# Thinning a nanowire to a required subband spacing

An InAs-like wire of unknown diameter must be etched evenly all round. Afterwards its two lowest subband edges must lie at least 150 meV apart, with the lowest, $E_1$, no more than 200 meV above the bulk band edge. How much material should come off?

The data are a calculated trace at 30 K: the change of electron number per length, $n$, with Fermi level, $E_F$. Each peak marks a subband starting to fill. The model wire has hard walls and a flat potential inside.

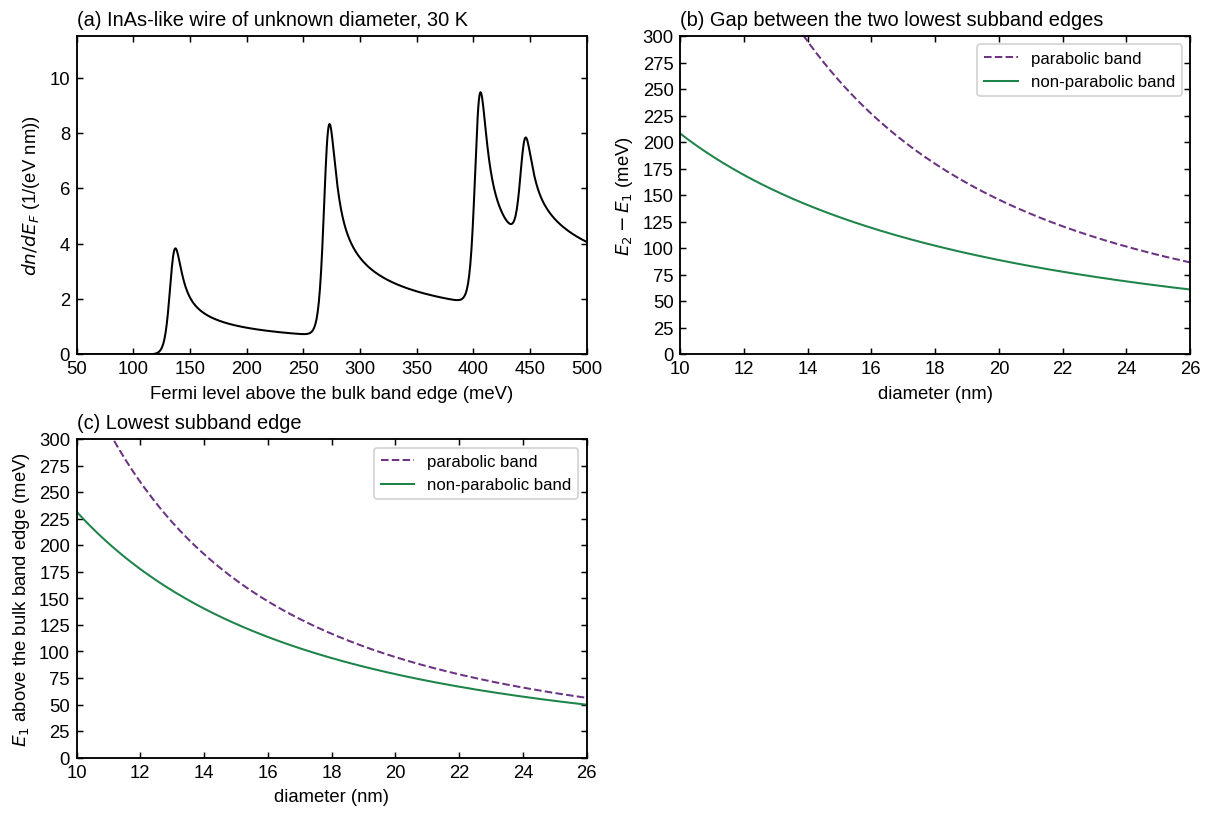

**Find the present diameter.** Measure the distance between the first two peaks in (a) and carry it to (b). The dashed curve returns nearly 21 nm, the solid one about 14.4 nm.

The first peak's position decides between them. Subtract about 3 meV, because thermal smearing puts the peak slightly above the edge, and enter (c). The dashed curve now asks for about 17 nm, contradicting its own earlier answer. The solid curve repeats 14.4 nm. One diameter must explain both readings, so the band is non-parabolic: energy rises more slowly than the square of the wave number. This lowers the higher edge more, so the spacing shrinks by a larger fraction than $E_1$ does.

**Choose the target.** Stay on the solid curves. The spacing requirement in (b) allows diameters up to about 13.3 nm; the ceiling on $E_1$ in (c) forbids anything below about 11.1 nm. Choose **12 nm**, where both requirements are met with about 20 meV to spare.

**Set the etch.** The diameter must shrink by $14.4-12=2.4$ nm, so remove **1.2 nm from the radius**.

**Margin.** The final diameter may be 0.9 nm too small or 1.3 nm too large. An error of 3 meV in the peak spacing shifts the inferred starting diameter by about 0.25 nm, since the solid curve in (b) falls by roughly 12 meV per nm there. On the tighter side, that leaves about 0.65 nm in diameter, or 0.3 nm in radius, for the etch itself.

Timing: the calculation behind this needed 0.11 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
